GENERALISED FOCK MATRIX AND THE BRILLOUIN–LEVY–BERTHIER CONDITION: LIMITS AND SCALING

Question 1. Derive the orbital gradient of a multiconfigurational energy and state the condition for optimised orbitals.

Solution. Take fixed nuclei, real orthonormal orbitals p, q, r, s, t and a real normalised state |0⟩. With two-electron integrals in Mulliken notation, spin labels σ, τ and nuclear repulsion V_nn, define

E_pq = Σ_σ a†_pσ a_qσ,   e_pqrs = E_pq E_rs − δ_qr E_ps,
H = Σ_pq h_pq E_pq + ½ Σ_pqrs (pq|rs) e_pqrs + V_nn,
D_pq = ⟨0|E_pq|0⟩,   d_pqrs = ⟨0|e_pqrs|0⟩.

Rotate the orbitals at fixed configuration coefficients: |κ⟩ = exp(−κ)|0⟩ with κ = Σ_(p>q) κ_pq (E_pq − E_qp). Since κ is anti-Hermitian,

E(κ) = ⟨0|exp(κ) H exp(−κ)|0⟩ = E(0) + ⟨0|[κ, H]|0⟩ + O(κ²).

The anticommutation rules give

[a_qσ, H] = Σ_r h_qr a_rσ + Σ_rst (qr|st) Σ_τ a†_sτ a_tτ a_rσ.

Multiplying from the left by a†_pσ, summing over σ and taking the expectation value defines the generalised Fock matrix,

F_pq = Σ_σ ⟨0|a†_pσ [a_qσ, H]|0⟩ = Σ_r D_pr h_qr + Σ_rst d_prst (qr|st).   (1)

In [E_pq, H] = Σ_σ (a†_pσ [a_qσ, H] + [a†_pσ, H] a_qσ) the first term has the expectation value F_pq. The second is minus the adjoint of the first with p and q exchanged, and gives −F_qp. The gradient at κ = 0 is therefore

g_pq = ∂E/∂κ_pq = ⟨0|[E_pq − E_qp, H]|0⟩ = 2(F_pq − F_qp).   (2)

For a real state the commutator also equals −2⟨0|H (E_pq − E_qp)|0⟩. A multiconfigurational self-consistent field (MCSCF) state, stationary under all rotations, thus obeys the Brillouin–Levy–Berthier condition

F_pq = F_qp,   equivalently   ⟨0|H (E_pq − E_qp)|0⟩ = 0.   (3)

Question 2. Give the dimensions and scaling of F, and take the closed-shell limit.

Solution. D, d and κ_pq are pure numbers, so F and g are energies. Multiplying all integrals by one positive factor multiplies F and g by that factor and leaves the solutions of (3) unchanged. The shift h_pq → h_pq + μδ_pq adds the symmetric matrix μD to F and drops out of g. Optimised orbitals therefore depend on ratios of energies and are independent of the zero of the one-electron energy.

Let i, j, k, l be doubly occupied and a empty. For a closed-shell determinant D_ij = 2δ_ij and d_ijkl = 4δ_ij δ_kl − 2δ_il δ_jk, and every density element with an empty index vanishes. Equation (1) becomes

F_iq = 2f_iq,   F_aq = 0,   f_pq = h_pq + Σ_j [2(pq|jj) − (pj|jq)].   (4)

The ordinary Fock matrix f is symmetric, so (3) holds identically in the occupied block and in the empty block. Between the blocks g_ai = −2F_ia = −4f_ia. Because the row F_aq vanishes, symmetry of F forces F_ia = 0. This is Brillouin's theorem.

Question 3. Set up a model of H₂O in which F can be followed from a closed shell to a two-configuration state.

Solution. Assume ten electrons in seven orthonormal orbitals. Three orbitals, standing for the oxygen core and two lone pairs, are filled and add a constant to the energy. The other four form two identical O–H bonds with two electrons each. No integral couples these three fragments. H then conserves the electron number of each fragment, so in a product of fragment states F has no elements between fragments, and it suffices to treat one bond.

A bond has an oxygen orbital A and a hydrogen orbital B, with

h_AA = −Δ/2,   h_BB = Δ/2,   h_AB = −β,   (AA|AA) = (BB|BB) = U,

and all other two-electron integrals zero. The coupling β, the polarity parameter Δ and the repulsion U are positive. Their assumed values are β = 5 eV, Δ = 6 eV and U = 8 eV, and all numbers below belong to this model. By Question 2, each element of F at a stationary point is β times a function of U/β and Δ/β.

Define W = √(Δ² + 4β²), s₀ = sin γ₀ = Δ/W and c₀ = cos γ₀ = 2β/W. Write the bond orbitals as

φ₁ = A cos χ + B sin χ,   φ₂ = −A sin χ + B cos χ,   χ = π/4 − γ/2.

The rotation κ₂₁ turns φ₁ into φ₁ cos κ₂₁ − φ₂ sin κ₂₁, so it replaces γ by γ + 2κ₂₁. The transformed integrals are

h₁₁ = −h₂₂ = −(W/2) cos(γ − γ₀),
h₁₂ = (Δ/2) cos γ − β sin γ = (W/2) sin(γ₀ − γ),
(11|11) = (22|22) = U − (U/2) cos²γ,   (12|12) = (U/2) cos²γ,
(22|12) = −(11|12) = w,   w = (U/4) sin 2γ.   (5)

Take |0⟩ = cos θ |1²⟩ − sin θ |2²⟩, where |1²⟩ has both electrons in φ₁ and |2²⟩ has both in φ₂. The nonzero density elements are D₁₁ = d₁₁₁₁ = 2cos²θ, D₂₂ = d₂₂₂₂ = 2sin²θ and d₁₂₁₂ = d₂₁₂₁ = −sin 2θ. The bond energy and the off-diagonal elements of (1) are

E = U − W cos 2θ cos(γ − γ₀) − (U/2)(1 + sin 2θ) cos²γ,   (6)

F₁₂ = 2cos²θ (h₁₂ − w) − w sin 2θ,
F₂₁ = 2sin²θ (h₁₂ + w) + w sin 2θ.   (7)

Differentiating (6) gives 2 ∂E/∂γ = 4w(1 + sin 2θ) − 4h₁₂ cos 2θ, which equals 2(F₂₁ − F₁₂), as (2) requires. In what follows f₁₂ = h₁₂ − w is the Fock element of the determinant |1²⟩ in the current orbitals. At θ = 0, (7) gives F₁₂ = 2f₁₂ and F₂₁ = 0, in agreement with (4).

Question 4. Solve the stationarity conditions.

Solution. For the closed shell set θ = 0. The condition f₁₂ = 0 fixes an angle γ_c through

Δ = 2β tan γ_c + U sin γ_c.   (8)

The right side rises from zero without bound between 0 and π/2, so there is one root in this interval. It is the minimum, because replacing sin γ and cos γ by their absolute values cannot raise (6), and E falls at γ = 0 and rises at γ = π/2.

For free θ put ρ = (1 + sin 2θ)/cos 2θ = tan(θ + π/4). The conditions F₁₂ = F₂₁ and ∂E/∂θ = 0 read

h₁₂ = ρw,   tan 2θ = U cos²γ / [2W cos(γ − γ₀)].   (9)

Any real singlet of the bond has the form Σ C_pq a†_p↑ a†_q↓|vac⟩ with a symmetric matrix C. A rotation diagonalises C, and its eigenvalues can be written cos θ and −sin θ. The minimum of (6) is therefore the lowest singlet eigenvalue. In the basis |A²⟩, covalent singlet, |B²⟩, the Hamiltonian is tridiagonal, with diagonal U − Δ, 0, U + Δ and couplings −√2 β. Its determinant is −4β²U and its trace is 2U, so it has one negative eigenvalue, E = −ε. The secular equation is

ε[(U + ε)² − Δ²] = 4β²(U + ε).   (10)

The covalent row of the eigenvalue problem is εC_AB = β(C_AA + C_BB), where C_AA + C_BB = cos θ − sin θ and C_AB = ½(cos θ + sin θ) cos γ. This gives the first relation below. Inserting it in h₁₂ = ρw gives the second:

ρ cos γ = 2β/ε,   ρ sin γ = Δ/(U + ε).   (11)

Thus the positive root of (10) determines ρ and γ. By the Perron–Frobenius theorem the lowest eigenvector can be taken with positive components. With cos θ the larger eigenvalue of C this makes ρ positive, and (11) and (9) then give 0 < γ < π/2 and 0 < θ < π/4, so that ρ > 1.

Substituting h₁₂ = ρw in f₁₂ and in (7), with sin 2θ = (ρ² − 1)/(ρ² + 1), yields

f₁₂ = (ρ − 1)w = (1 − 1/ρ)h₁₂,   F₁₂ = F₂₁ = h₁₂ sin 2θ.   (12)

Both are positive: the MCSCF state has a symmetric F with a nonzero off-diagonal element, and its orbitals violate Brillouin's condition. The ratio F₁₂/f₁₂ = ρ(ρ + 1)/(ρ² + 1) tends to 1 for ρ → 1 and for ρ → ∞, and has its maximum (1 + √2)/2 at ρ = 1 + √2. The two elements therefore follow the same leading power law in every regime.

The occupation n₂ of φ₂ and the polarity m, defined as half the difference between the populations of A and B, are

n₂ = 2sin²θ = (ρ − 1)²/(ρ² + 1),   m = sin γ cos 2θ.   (13)

Since E is stationary in γ and θ, their response drops out of its first derivative, and dE/dΔ = ∂E/∂Δ = −m.

Question 5. Find the small and large regimes of U at fixed β and Δ.

Solution. For weak repulsion the small parameter is λ = U/W. The first condition in (9) reads sin(γ₀ − γ) = λρ sin γ cos γ, with ρ = 1 + O(λ). Hence

γ = γ₀ − λs₀c₀ + O(λ²),
cos²γ = c₀²[1 + 2λs₀² + O(λ²)],
w = (Us₀c₀/2)[1 + λ(s₀² − c₀²) + O(λ²)].

As cos(γ − γ₀) = 1 + O(λ²), the second condition gives

θ = (λc₀²/4)[1 + 2λs₀² + O(λ²)].

Now ρ − 1 = 2θ(1 + θ) + O(θ³). Multiplying by w and adding the three relative corrections λ(s₀² − c₀²), 2λs₀² and λc₀²/4,

f₁₂ = (2U²Δβ³/W⁵)[1 + λ(3s₀² − 3c₀²/4) + O(λ²)].   (14)

The mixing angle is of first order in U, while n₂, f₁₂ and F₁₂ are of second order. Brillouin's condition is recovered quadratically. Along this path F₁₂/f₁₂ tends to 1, whereas (4) gives 2 for a determinant. The reason is the term −w sin 2θ in (7): it equals −f₁₂ at leading order and cancels half of the first term.

For U ≫ β, Δ write (10) as ε = 4β²(U + ε)/[(U + ε)² − Δ²] and iterate once from ε = 4β²/U:

ε = (4β²/U)[1 + (Δ² − 4β²)/U² + O(U⁻⁴)].

Equation (11) gives ρ = U/(2β) + O(U⁻¹) and tan γ = 2βΔ/U² + O(U⁻⁴). It follows that h₁₂ = (Δ/2)(1 − 4β²/U²) and sin 2θ = 1 − 8β²/U², both up to O(U⁻⁴). Then (12) and (13) give

f₁₂ = (Δ/2)[1 − 2β/U + O(U⁻²)],
F₁₂ = (Δ/2)[1 − 12β²/U² + O(U⁻⁴)],
n₂ = 1 − 4β/U + O(U⁻³).   (15)

Both Fock elements saturate at Δ/2, while the gradient 2(F₂₁ − F₁₂) remains zero. The polarity falls as m ≈ 8β²Δ/U³. For the closed shell, (8) gives m = sin γ_c ≈ Δ/(U + 2β), so the two wave functions predict different powers of U for the derivative dE/dΔ.

Question 6. Find the small and large regimes of Δ at fixed β and U.

Solution. At Δ = 0, (11) gives γ = 0. Then h₁₂ = w = 0, and F₁₂ = F₂₁ = f₁₂ = 0 for every U. Here the vanishing of f₁₂ says nothing about the weight of the second configuration, which follows from tan 2θ = U/(4β). With S = √(U² + 16β²), equations (10) and (11) give

ε = (S − U)/2,   ρ = ρ₀ = (S + U)/(4β),   U + ε = 2βρ₀.

By (10) and (11), ε and ρ are even in Δ, so these values hold through first order. Therefore sin γ = Δ/(2βρ₀²) + O(Δ³), h₁₂ = (Δ/2)(1 − 1/ρ₀²) + O(Δ³), and

f₁₂ = (Δ/2)(1 − 1/ρ₀²)(1 − 1/ρ₀) + O(Δ³),
m = 2Δ/(Sρ₀²) + O(Δ³).   (16)

The factor multiplying Δ/2 rises from 0 to 1 as U/β grows, and joins (14) to (15). Define the crossover by tan 2θ = 1, which for Δ → 0 gives U = 4β. There θ = π/8, ρ₀ = 1 + √2, and the factor is 6√2 − 8 = 0.485.

For large Δ put G = Δ − U and suppose G ≫ β. With ε = G + η, equation (10) becomes

η(G + η)(2Δ + η) = 4β²(Δ + η),

so η ≈ 2β²/G. Equation (11) then gives cos γ ≈ 2β/G, and (9) gives θ ≈ Uβ²/(ΔG²). Each of these has a relative correction of order β²/G². From f₁₂ ≈ 2wθ with w ≈ Uβ/G,

f₁₂ = [2U²β³/(ΔG³)][1 + O(β²/G²)] = (2U²β³/Δ⁴)[1 + 3U/Δ + O(Δ⁻²)].   (17)

This is a second route to the closed shell, open at any fixed U: both electrons settle in A, and f₁₂ falls as Δ⁻⁴.

Since f₁₂ vanishes at both ends of the range of Δ, it has a maximum in between. For weak repulsion, (14) makes it proportional to Δ/W⁵. The derivative vanishes when W² = 5Δ², so the turnover lies at Δ = β.

Question 7. Find the large and small regimes of β at fixed U and Δ, and resolve the crossover at U = Δ.

Solution. For β ≫ U, Δ we have W ≈ 2β, s₀ → 0 and λ ≈ U/(2β). Equation (14) reduces to

f₁₂ = [U²Δ/(16β²)][1 − 3U/(8β) + O(β⁻²)].

For β → 0 the result depends on the sign of U − Δ. If Δ > U, the first form of (17) applies and f₁₂ vanishes as β³. If U > Δ, (10) gives ε ≈ 4β²U/(U² − Δ²). Then 1/ρ ≈ 2βU/(U² − Δ²) and h₁₂ = Δ/2 + O(β²), so

f₁₂ = (Δ/2)[1 − 2βU/(U² − Δ²) + O(β²)].   (18)

In the limit, f₁₂ jumps from 0 to Δ/2 as U passes Δ. To resolve the jump, hold z = (U − Δ)/(2√2 β) fixed and let β/Δ → 0. Factorising the bracket in (10) and using (U + ε)/(U + ε + Δ) → ½ gives

ε(ε + U − Δ) = 2β²,   ε = √2 β[√(1 + z²) − z].

In the same limit (11) gives ρ sin γ = 1 and ρ² = 1 + 4β²/ε². With cos 2θ = 2ρ/(1 + ρ²), the polarity is

m = 2/(1 + ρ²) = ½[1 − z/√(1 + z²)].   (19)

The bond changes from ionic (m = 1) to covalent (m = 0) over a range of U − Δ set by 2√2 β. At the centre, ρ = √3, θ = π/12 and m = ½. For U = Δ, (10) reads ε² = 4β²(Δ + ε)/(2Δ + ε), whose expansion gives the leading correction, ε = √2 β + β²/(2Δ) + O(β³/Δ²).

Question 8. For the closed shell, find the small and large regimes of the rotation away from the optimum.

Solution. Put x = κ₂₁ and γ = γ_c + 2x. Rotations in one plane add, so g = dE/dx = −4f₁₂ at every x, with f₁₂ evaluated in the rotated orbitals. From (6) at θ = 0,

g = 2W sin(γ − γ₀) + U sin 2γ,   dg/dx = 8βk(γ),

where the dimensionless curvature is k(γ) = [W cos(γ − γ₀) + U cos 2γ]/(2β). Expanding about γ_c and eliminating Δ with (8),

g = Kx − 6U sin 2γ_c x² + O(x³),   K = 8β/cos γ_c + 4U cos²γ_c > 0.   (20)

To leading order x = −4f₁₂/K. The energy then lies above its minimum by 8f₁₂²/K, and the polarity is displaced by −8f₁₂ cos γ_c/K. A residual Fock element thus enters the energy at second order and the expectation value m at first order.

A Newton step replaces x by x − g/(dg/dx), that is γ by γ + f₁₂/[βk(γ)]. By (20) the new displacement is −6U sin 2γ_c x²/K at leading order, so

f₁₂(new) ≈ 24U sin 2γ_c f₁₂²/K².   (21)

For large rotations, (5) gives the bound |f₁₂| ≤ W/2 + U/4. The linear law f₁₂ = −Kx/4 would reach this bound at |x| = (2W + U)/K and cannot hold beyond it. The energy has period π in x, so it also has a maximum, where f₁₂ vanishes as well. Condition (3) establishes stationarity, and the sign of the curvature must be checked separately.

Question 9. Evaluate the H₂O model.

Solution. The assumed parameters give W = 11.7 eV, γ₀ = 0.540 rad, λ = 0.686 and U/(4β) = 0.400. The repulsion lies below 4β, the crossover value for small Δ. Since β/Δ = 0.833, it does not meet the premise β ≪ Δ of (19).

The closed shell has five occupied and two empty orbitals, hence ten elements F_ia. Eight connect different fragments and vanish identically. The other two both equal F₁₂ = 2f₁₂. Newton steps from γ₀, where the orbitals diagonalise h, give:

Step | γ (rad) | F_ia (eV) | g_ai (eV)
0 | 0.54042 | −3.53 | 7.06
1 | 0.31163 | 0.310 | −0.620
2 | 0.32900 | 0.00104 | −0.00208
3 | 0.32906 | 1.27 × 10⁻⁸ | −2.54 × 10⁻⁸

The last step follows the quadratic law (21). The sequence converges to the root of (8), γ_c = 0.32906 rad, where all ten F_ia are zero. There the bond energy is −6.985 eV, the polarity is 0.323 and K = 70.9 eV. The linear law for f₁₂ would reach its bound at |x| = 0.442 rad.

With θ free, (10) and (11) give E = −7.553 eV per bond, γ = 0.284 rad and θ = 0.158 rad, so n₂ = 0.0495 and m = 0.266. The two bonds together lie 1.14 eV below the closed shell. The two lines of (7), evaluated separately, give F₁₂ = 0.460 eV and F₂₁ = 0.460 eV, which satisfies (3), while f₁₂ = 0.407 eV.

Varying U at the same β and Δ gives the following values from (10) to (13). The last column is the asymptotic form of f₁₂, including its first correction.

U (eV) | n₂ | F₁₂ = F₂₁ (eV) | f₁₂ (eV) | asymptote (eV)
0.5 | 1.30 × 10⁻⁴ | 0.00177 | 0.00175 | 0.00176 from (14)
2 | 0.00234 | 0.0294 | 0.0285 | 0.0290 from (14)
8 | 0.0495 | 0.460 | 0.407 | 0.519 from (14)
20 | 0.269 | 1.67 | 1.38 | 1.50 from (15)
100 | 0.803 | 2.91 | 2.68 | 2.70 from (15)
500 | 0.960 | 3.00 | 2.94 | 2.94 from (15)

In the first and last rows the asymptotes agree with the full solution to better than one percent. At U = 8 eV, (14) overestimates f₁₂ by more than a fifth. At U = 4β = 20 eV, f₁₂ has reached a fraction 0.462 of its limit Δ/2. F is symmetric in every row, and as U → 0 its off-diagonal element vanishes as U², which restores the closed-shell condition F_ia = 0.

A bend near U = 4β separates the quadratic rise of F₁₂ = F₂₁ and f₁₂ from their saturation at Δ/2 = 3 eV, as the logarithmic plot against U at β = 5 eV and Δ = 6 eV shows. The leading terms of (14) and (15), 2U²Δβ³/W⁵ and Δ/2, are drawn up to the point where they meet. The two elements merge at both ends, and in between their ratio F₁₂/f₁₂ never exceeds (1 + √2)/2 = 1.21.

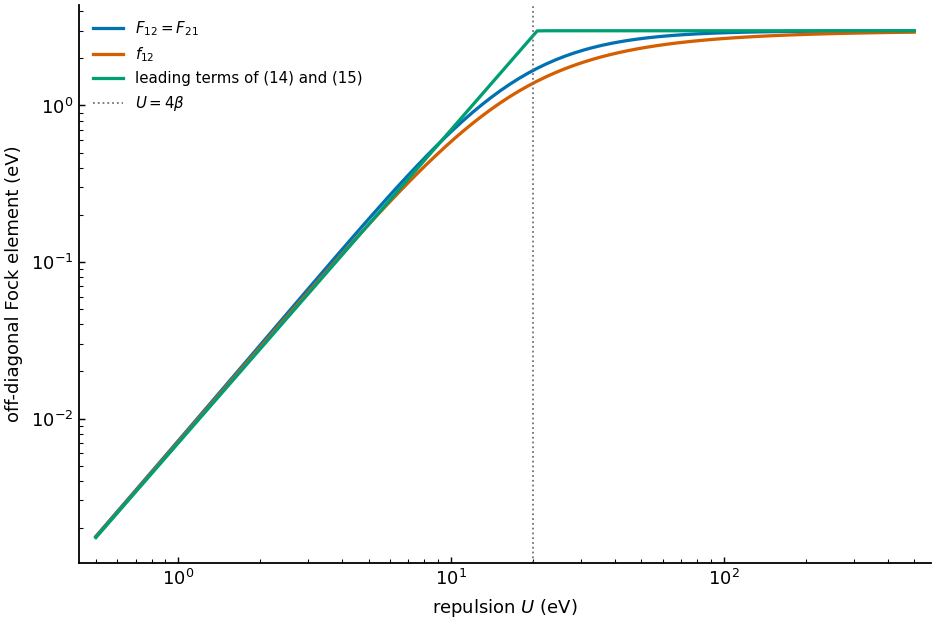

